# The T–P isomorphism and the Kotani moment of a $^2T_{2g}$ term

## 1. Premises and conventions

I want the effective magnetic moment, as a function of temperature, of an ion with one or five electrons in the $t_{2g}$ orbitals of an octahedral site. I use SI units, measure angular momenta in units of $\hbar$, and take the Bohr magneton $\mu_B$ as positive. The electron coordinates $X,Y,Z$ run along the fourfold axes, and the subscripts $x,y,z$ label components along them. The letter $x$ standing alone is reserved for the ratio $\zeta/k_BT$.

My results hold under six premises.

1. **Geometry.** The nuclei are fixed and the site has $O_h$ symmetry. Closed inner shells contribute a constant energy.
2. **Orbitals.** The open-shell orbitals are pure $d$ functions with a common radial factor. The octahedral field separates them into the sets $t_{2g}$ and $e_g$.
3. **Configuration.** I keep the states of $t_{2g}^n$, with $n=1$ or $5$, and replace each operator by its projection on them. Matrix elements to configurations with $e_g$ electrons are thereby set to zero. For $n=5$ this is the low-spin premise.
4. **Spin–orbit coupling.** Each electron, with orbital angular momentum $\mathbf L$ and spin $\mathbf s$, contributes $\zeta\,\mathbf L\cdot\mathbf s$, where $\zeta$ is a positive constant.
5. **Magnetic field.** Each electron has the moment $-\mu_B\mathbf M$, with $\mathbf M=\mathbf L+2\mathbf s$, so the spin $g$ factor is set to 2. A field $B$ along $z$ adds $bM_z$ to the energy, where $b=\mu_BB$. The model contains no diamagnetic term.
6. **Statistics.** The ions are independent, feel the applied field, and are in thermal equilibrium at temperature $T$. The susceptibility is the slope of the magnetisation at zero field.

I define the dimensionless effective moment $\mu_{\rm eff}$ through the molar susceptibility:

$$\chi_m=\frac{N_A\mu_0\mu_B^2}{3k_BT}\,\mu_{\rm eff}^2 .\tag{1}$$

## 2. Orbital angular momentum within $t_{2g}$

I compare two triples of real orbitals,

$$(p_x,p_y,p_z)=(X,\,Y,\,Z)\,f_p(r),\qquad (t_x,t_y,t_z)=(YZ,\,ZX,\,XY)\,f_d(r),$$

where the radial factors include the normalisation. Within each triple the functions are orthogonal, because any two have opposite parity under the reflection of some coordinate. I have labelled each $t$ orbital by the coordinate it lacks, so that the cyclic substitution $X\to Y\to Z\to X$ permutes both triples in the same way.

The operator $L_z=-i(X\partial_Y-Y\partial_X)$ annihilates any function of $r$, so it acts on the polynomial factors alone. For the $p$ orbitals,

$$L_zp_x=i\,p_y,\qquad L_zp_y=-i\,p_x,\qquad L_zp_z=0 .\tag{2}$$

The cyclic substitution carries $L_z$ into $L_x$ and $L_x$ into $L_y$, so the other components follow from (2). I call the resulting $3\times3$ matrices $\boldsymbol\ell$. With $u,v,w$ running over $x,y,z$ and $\epsilon$ the Levi-Civita symbol,

$$(\ell_w)_{uv}=\langle p_u|L_w|p_v\rangle=-i\,\epsilon_{wuv}.\tag{3}$$

They obey $[\ell_x,\ell_y]=i\ell_z$ and $\boldsymbol\ell^2=2$, as the matrices of an angular momentum 1 must.

The same differentiation on the $t$ orbitals gives

$$L_zt_x=-i\,t_y,\qquad L_zt_y=i\,t_x,\qquad L_zt_z=-i\,(X^2-Y^2)f_d(r).\tag{4}$$

The last function belongs to $e_g$. It is even in each coordinate, whereas each $t$ orbital is odd in two of them, so the projector $P$ onto $t_{2g}$ removes it. What remains of (4) is (2) with the signs reversed. The cyclic substitution again supplies the other components, and $\langle t_u|L_w|t_v\rangle=+i\,\epsilon_{wuv}$. Letting the matrices (3) act on the $t$ orbitals, I have

$$\boxed{P\,\mathbf L\,P=-\boldsymbol\ell}\tag{5}$$

This is the T–P isomorphism: within $t_{2g}$ the orbital angular momentum has the matrices of a $p$ shell, multiplied by $-1$.

The minus sign cannot be removed by a choice of phases. Equation (5) gives $[PL_xP,PL_yP]=-i\,PL_zP$, opposite in sign to the commutator of an angular momentum, and a unitary change of basis preserves commutation relations. The operator to which I may apply the rules of angular momentum coupling is therefore $\boldsymbol\ell$.

The eigenvectors of $\ell_z$, with Condon–Shortley phases and labelled by the eigenvalue $m_\ell$, are

$$|\pm1\rangle=\mp\frac{t_x\pm i\,t_y}{\sqrt2},\qquad |0\rangle=t_z .$$

The sign in (5) can be read off from them. The combination $t_x+it_y$ is proportional to $Z(X-iY)$, whose azimuthal dependence is $e^{-i\varphi}$. The state with $m_\ell=+1$ thus has $L_z=-1$.

## 3. Spin–orbit levels of one electron

Three orbitals and two spin directions give the six states of the $^2T_{2g}$ term of $d^1$. The octahedral field has the same value in all of them, and I take that value as the zero of energy. The spin–orbit and Zeeman operators are both linear in $\mathbf L$, and $P$ commutes with the spin, so (5) is all I need to project them:

$$H=-\zeta\,\boldsymbol\ell\cdot\mathbf s+bM_z,\qquad \mathbf M=-\boldsymbol\ell+2\mathbf s .\tag{6}$$

I introduce $\mathbf j=\boldsymbol\ell+\mathbf s$. Coupling angular momenta 1 and 1/2 gives $j=3/2$ and $j=1/2$. Squaring $\mathbf j$ yields

$$\boldsymbol\ell\cdot\mathbf s=\tfrac12\left[j(j+1)-2-\tfrac34\right],$$

which equals $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. At zero field the energies are then

$$E_{3/2}=-\frac{\zeta}{2}\quad\text{(quartet)},\qquad E_{1/2}=+\zeta\quad\text{(doublet)}.\tag{7}$$

The quartet lies lower and the gap is $3\zeta/2$. The weighted sum $4(-\zeta/2)+2\zeta$ vanishes, as the zero trace of $\boldsymbol\ell\cdot\mathbf s$ requires.

I write the product states as $|m_\ell,\pm\rangle$, the sign being that of the spin projection, and the coupled states as $|j,m\rangle$. The Clebsch–Gordan coefficients give

$$\begin{aligned}
|\tfrac32,\pm\tfrac32\rangle&=|\pm1,\pm\rangle,\\
|\tfrac32,\pm\tfrac12\rangle&=\sqrt{\tfrac23}\,|0,\pm\rangle+\sqrt{\tfrac13}\,|\pm1,\mp\rangle,\\
|\tfrac12,\pm\tfrac12\rangle&=\pm\left(\sqrt{\tfrac23}\,|\pm1,\mp\rangle-\sqrt{\tfrac13}\,|0,\pm\rangle\right).
\end{aligned}\tag{8}$$

Under the rotations generated by $\mathbf j$, the product $\boldsymbol\ell\cdot\mathbf s$ is a scalar and $\mathbf M$ is a vector. A field in any direction can therefore be turned onto the $z$ axis by a unitary transformation that leaves the spin–orbit term unchanged. The spectrum does not depend on the field direction, the susceptibility is isotropic, and taking the field along $z$ loses nothing.

## 4. The matrix of the magnetic moment

The operator $M_z=-\ell_z+2s_z$ is diagonal in the product states. Its eigenvalue is $0$ on $|\pm1,\pm\rangle$, $\pm1$ on $|0,\pm\rangle$, and $\mp2$ on $|\pm1,\mp\rangle$. It commutes with $j_z$, so its elements between different $m$ vanish. The two states with $m=\pm3/2$ have $M_z=0$ at once. For $m=\pm1/2$ I insert (8):

$$\begin{aligned}
\langle\tfrac32,\pm\tfrac12|M_z|\tfrac32,\pm\tfrac12\rangle&=\tfrac23(\pm1)+\tfrac13(\mp2)=0,\\
\langle\tfrac12,\pm\tfrac12|M_z|\tfrac12,\pm\tfrac12\rangle&=\tfrac23(\mp2)+\tfrac13(\pm1)=\mp1,\\
\langle\tfrac32,\pm\tfrac12|M_z|\tfrac12,\pm\tfrac12\rangle&=\pm\tfrac{\sqrt2}{3}\left[(\mp2)-(\pm1)\right]=-\sqrt2 .
\end{aligned}\tag{9}$$

By the Wigner–Eckart theorem, $\mathbf M$ is proportional to $\mathbf j$ within each level. I define $g_j$ by $\mathbf M=g_j\,\mathbf j$ there, so that the first-order Zeeman energy is $g_j\,b\,m$. The first two lines of (9) give

$$g_{3/2}=0,\qquad g_{1/2}=-2 .$$

In the quartet the orbital and spin moments cancel. In the doublet they add: the state $|\tfrac12,\tfrac12\rangle$ has $\langle-\ell_z\rangle=-2/3$ and $\langle2s_z\rangle=-1/3$, so two thirds of its moment is orbital. The negative sign of $g_{1/2}$ means that $m=+1/2$ is the lower component for positive $b$. The splitting is $2b$, corresponding to $|g|=2$.

The third line of (9) shows that the field mixes the quartet with the doublet. Through this element the quartet acquires a moment proportional to the field, although its $g$ factor is zero.

## 5. Energies to second order in the field

The states with $m=\pm3/2$ remain eigenstates of (6), with energy $-\zeta/2$ at any $b$. The other four form two blocks, for $m=\pm1/2$. With the quartet state first,

$$H_\pm=\begin{pmatrix}-\zeta/2&-\sqrt2\,b\\-\sqrt2\,b&\zeta\mp b\end{pmatrix}.\tag{10}$$

Let $D_\pm=3\zeta/2\mp b$ be the difference of the diagonal elements, which is nonzero for $|b|<3|\zeta|/2$. The roots of the quadratic secular equation are

$$E=\frac{\zeta}{4}\mp\frac b2+\sigma\,\frac{D_\pm}{2}\sqrt{1+\frac{8b^2}{D_\pm^2}},\tag{11}$$

where $\sigma=-1$ joins the quartet at zero field and $\sigma=+1$ joins the doublet. Expanding the square root turns the last term into $\sigma(D_\pm/2+2b^2/D_\pm)$. To second order in $b$, I may put $D_\pm=3\zeta/2$ in the denominator, which gives the shift $4\sigma b^2/3\zeta$. Each of the six energies then has the form

$$E_i=E_i^{(0)}+E_i^{(1)}b+E_i^{(2)}b^2+O(b^3),\tag{12}$$

with these coefficients:

| $j$ | $m$ | $E^{(0)}$ | $E^{(1)}$ | $E^{(2)}$ |
|---|---|---|---|---|
| $3/2$ | $\pm3/2$ | $-\zeta/2$ | $0$ | $0$ |
| $3/2$ | $\pm1/2$ | $-\zeta/2$ | $0$ | $-4/(3\zeta)$ |
| $1/2$ | $\pm1/2$ | $\zeta$ | $\mp1$ | $+4/(3\zeta)$ |

Equation (11) and this table hold for either sign of a nonzero coupling constant, a fact I use in section 8.

## 6. The thermal average

By premise 6 the partition function of one ion is $Q(b)=\sum_i e^{-E_i/k_BT}$, and its mean moment along the field is $\mu_Bk_BT\,\partial\ln Q/\partial b$. The molar susceptibility is $N_A\mu_0$ times the derivative of this moment with respect to $B$ at zero field. Comparison with (1) gives

$$\mu_{\rm eff}^2=3(k_BT)^2\left.\frac{\partial^2\ln Q}{\partial b^2}\right|_{b=0}.\tag{13}$$

Reversing $b$ exchanges the spectra of the two blocks (10), so $Q$ is even in $b$ and $Q'(0)=0$. The second derivative of $\ln Q$ thus reduces to $Q''(0)/Q(0)$. Differentiating each Boltzmann factor twice with the help of (12), I obtain Van Vleck's formula,

$$\mu_{\rm eff}^2=3\,\frac{\sum_i\left[\big(E_i^{(1)}\big)^2-2k_BT\,E_i^{(2)}\right]e^{-E_i^{(0)}/k_BT}}{\sum_i e^{-E_i^{(0)}/k_BT}} .\tag{14}$$

Now I set $x=\zeta/k_BT$ and divide numerator and denominator by the Boltzmann factor of the quartet. Each quartet state then has weight 1 and each doublet state has weight $e^{-3x/2}$. The square bracket in (14) takes three values:

- it is $0$ for the two quartet states with $m=\pm3/2$;
- it is $8/(3x)$ for each of the two quartet states with $m=\pm1/2$;
- it is $1-8/(3x)$ for each of the two doublet states.

Hence

$$\mu_{\rm eff}^2=3\,\frac{\dfrac{16}{3x}+\left(2-\dfrac{16}{3x}\right)e^{-3x/2}}{4+2e^{-3x/2}} .$$

Multiplying numerator and denominator by $x/2$ gives the Kotani moment of $d^1$:

$$\boxed{\mu_{\rm eff}^2(d^1)=\frac{8+(3x-8)\,e^{-3x/2}}{x\left(2+e^{-3x/2}\right)}}\tag{15}$$

For small $x$ the numerator is $15x-\tfrac{27}{2}x^2+\dots$ and the denominator is $3x-\tfrac32x^2+\dots$, so

$$\mu_{\rm eff}^2(d^1)=5-2x+O(x^2).\tag{16}$$

I can check the leading term without the coupled states. At $\zeta=0$ the energies are $b$ times the eigenvalues $0,0,\pm1,\pm2$ of $M_z$, and (14) gives $3(1+1+4+4)/6=5$.

For large $x$ the exponentials die out and $x\,\mu_{\rm eff}^2\to4$. The effective moment of $d^1$ therefore vanishes as $\sqrt T$ on cooling. By (1) the susceptibility tends to the constant $4N_A\mu_0\mu_B^2/(3\zeta)$, which is the response of the quartet through the off-diagonal element in (9).

## 7. Five electrons as one hole

Let $a_\alpha^\dagger$ create an electron in one of the six spin-orbitals formed from $t_x,t_y,t_z$, and let $|\Omega\rangle$ be the filled shell $t_{2g}^6$. The six determinants of $t_{2g}^5$ are $|\bar\alpha\rangle=a_\alpha|\Omega\rangle$.

The filled shell is a totally symmetric singlet, so these six states form a single $^2T_{2g}$ term. The octahedral field and the electron repulsion commute with the spatial operations of $O_h$ and with spin rotations. By Schur's lemma both are constant on this term, and I absorb them into the zero of energy.

The spin–orbit and Zeeman terms are one-electron operators, of the form $\hat F=\sum_{\gamma\nu}f_{\gamma\nu}\,a_\gamma^\dagger a_\nu$. The anticommutation rules and $a_\alpha^\dagger|\Omega\rangle=0$ give

$$\langle\Omega|a_\alpha^\dagger a_\gamma^\dagger a_\nu a_\beta|\Omega\rangle=\delta_{\alpha\beta}\delta_{\gamma\nu}-\delta_{\alpha\nu}\delta_{\gamma\beta},$$

and therefore

$$\langle\bar\alpha|\hat F|\bar\beta\rangle=\delta_{\alpha\beta}\operatorname{tr}f-f_{\beta\alpha}.\tag{17}$$

The matrices $\boldsymbol\ell$, $\mathbf s$ and $\boldsymbol\ell\cdot\mathbf s$ are traceless. The five-electron Hamiltonian is thus $-H^{\mathsf T}$, the negative transpose of the matrix (6) in the basis of real orbitals.

To undo the transposition I treat orbit and spin separately. The matrices (3) are antisymmetric, so $\boldsymbol\ell^{\mathsf T}=-\boldsymbol\ell$. For the spin I use the unitary matrix

$$U=\begin{pmatrix}0&-1\\1&0\end{pmatrix},$$

which acts on the spin index and leaves the orbitals alone. Multiplying out with the three Pauli matrices gives $U\mathbf s^{\mathsf T}U^\dagger=-\mathbf s$. Transposition followed by $U$ therefore reverses each of $\boldsymbol\ell$ and $\mathbf s$. It reverses $\mathbf M$, which is linear in them, and preserves their scalar product:

$$U\mathbf M^{\mathsf T}U^\dagger=-\mathbf M,\qquad U(\boldsymbol\ell\cdot\mathbf s)^{\mathsf T}U^\dagger=\boldsymbol\ell\cdot\mathbf s .$$

Combining these with the overall minus sign from (17), I find

$$U\left(-H^{\mathsf T}\right)U^\dagger=+\zeta\,\boldsymbol\ell\cdot\mathbf s+bM_z .\tag{18}$$

This is (6) with $\zeta$ replaced by $-\zeta$ and with the same moment operator. The states (8) and the elements (9) carry over, while the levels are inverted. Low-spin $d^5$ has the doublet with $|g|=2$ at $-\zeta$ and the quartet with $g=0$ at $+\zeta/2$.

## 8. The moment of low-spin $d^5$

No step from (10) to (15) used the sign of the coupling constant, so I may substitute $x\to-x$ in (15):

$$\mu_{\rm eff}^2(d^5)=\frac{8-(3x+8)\,e^{3x/2}}{-x\left(2+e^{3x/2}\right)} .$$

Multiplying numerator and denominator by $-e^{-3x/2}$ gives, with $x=\zeta/k_BT$ still positive,

$$\boxed{\mu_{\rm eff}^2(d^5)=\frac{3x+8-8e^{-3x/2}}{x\left(1+2e^{-3x/2}\right)}}\tag{19}$$

To separate the contributions I subtract $3+8/x$ over the common denominator:

$$\mu_{\rm eff}^2(d^5)=3+\frac8x-\rho,\qquad \rho=\frac{(6x+24)\,e^{-3x/2}}{x\left(1+2e^{-3x/2}\right)} .\tag{20}$$

The first two terms are what (14) gives when the sums are restricted to the ground doublet. The 3 comes from its first-order splitting and the $8/x$ from its mixing with the quartet. The remainder $\rho$ accounts for the thermal population of the quartet, which is

$$w=\frac{2e^{-3x/2}}{1+2e^{-3x/2}} .$$

Inserting (20) into (1) splits the susceptibility into a Curie term, a temperature-independent term and the population term:

$$\chi_m=N_A\mu_0\mu_B^2\left[\frac1{k_BT}+\frac{8}{3\zeta}-\frac{\rho}{3k_BT}\right].\tag{21}$$

As $T\to0$, equation (20) gives $\mu_{\rm eff}\to\sqrt3$. This equals the spin-only value, which follows from (14) for a free spin 1/2 with $E^{(1)}=\pm1$, even though two thirds of the doublet's moment is orbital.

At any positive temperature the moment exceeds $\sqrt3$. To prove this I subtract 3 from (19):

$$\mu_{\rm eff}^2(d^5)-3=\frac{8\left(e^{3x/2}-1\right)-6x}{x\left(e^{3x/2}+2\right)} .$$

Since $e^{3x/2}-1>3x/2$, the numerator is greater than $6x$ and hence positive.

For small $x$, the substitution in (16) gives $\mu_{\rm eff}^2(d^5)=5+2x+O(x^2)$. The function starts at 5 with positive slope and tends to 3 at large $x$, so it passes through a maximum above 5. Solving numerically for the zero of its derivative, I find a maximum at $x$ = 1.30, where $\mu_{\rm eff}$ = 2.54.

## 9. Numerical illustration: Ru³⁺ in [Ru(NH₃)₆]Cl₃

Three chloride counter-ions and six neutral ligands leave ruthenium with charge $+3$, and the electron count is $4d^5$. I model the cation as a regular octahedron in the low-spin configuration $t_{2g}^5$, subject to premises 1 to 6. For the spin–orbit constant I take an assumed round value, $\zeta/hc$ = 1000 cm⁻¹. The numbers below belong to this model.

The quartet lies above the ground doublet by $3\zeta/2$, or 1500 cm⁻¹. At $T$ = 300 K the thermal energy is $k_BT/hc$ = 208.5 cm⁻¹, so $x$ = 4.796, and the quartet population is $w$ = 0.00150.

In (20) the mixing term is $8/x$ = 1.668 and the population term is $\rho$ = 0.008. Together with the Curie term 3 they give $\mu_{\rm eff}^2$ = 4.660, that is,

**$\mu_{\rm eff}$ = 2.159**, against the spin-only value $\sqrt3$ = 1.732.

The population term is less than one hundredth of the mixing term and enters with a minus sign. The excess over the spin-only value thus comes from the field-induced mixing of the quartet into the ground doublet. By (1) the molar susceptibility in SI units is 2.44 × 10⁻⁸ m³/mol. In (21) the Curie term contributes 1.57 × 10⁻⁸ m³/mol and the temperature-independent term 8.74 × 10⁻⁹ m³/mol.

As a check that bypasses the expansion (12) and the substitution $x\to-x$, I diagonalise the $6\times6$ five-electron matrix $-H^{\mathsf T}$ numerically, at zero field and at $B$ = 1 T. Because $Q$ is even in $b$, the central-difference form of (13) is $6(k_BT/b)^2\ln[Q(b)/Q(0)]$. Its square root is 2.1587, in agreement with 2.1587 from (19).

Equations (19) and (1) give the temperature dependence for the same assumed $\zeta$:

| $T$ (K) | $x$ | $\mu_{\rm eff}$ | $\chi_m$ (m³/mol) |
|---|---|---|---|
| 300 | 4.80 | 2.16 | 2.44 × 10⁻⁸ |
| 200 | 7.19 | 2.03 | 3.23 × 10⁻⁸ |
| 100 | 14.4 | 1.89 | 5.59 × 10⁻⁸ |
| 20 | 71.9 | 1.76 | 2.44 × 10⁻⁷ |

Down the table the moment of the model ion falls toward $\sqrt3$, because the mixing term $8/x=8k_BT/\zeta$ shrinks in proportion to the temperature.

How does the moment of one hole differ from that of one electron as the temperature rises? I plot $\mu_{\rm eff}$ from (19) and (15) against $k_BT/\zeta$, with a vertical line at 0.209 for the model Ru³⁺ ion at 300 K. The $d^5$ moment starts at $\sqrt3$, follows the ground-doublet result $\sqrt{3+8/x}$ until the quartet becomes populated, and peaks at 2.54 for $k_BT/\zeta$ = 0.77, whereas the $d^1$ moment rises from zero and stays below their common high-temperature limit $\sqrt5$.

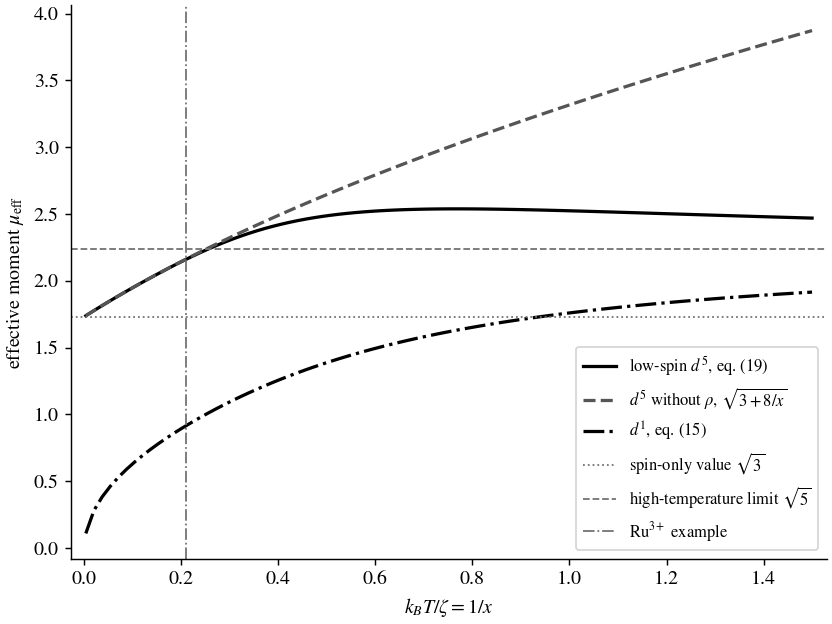

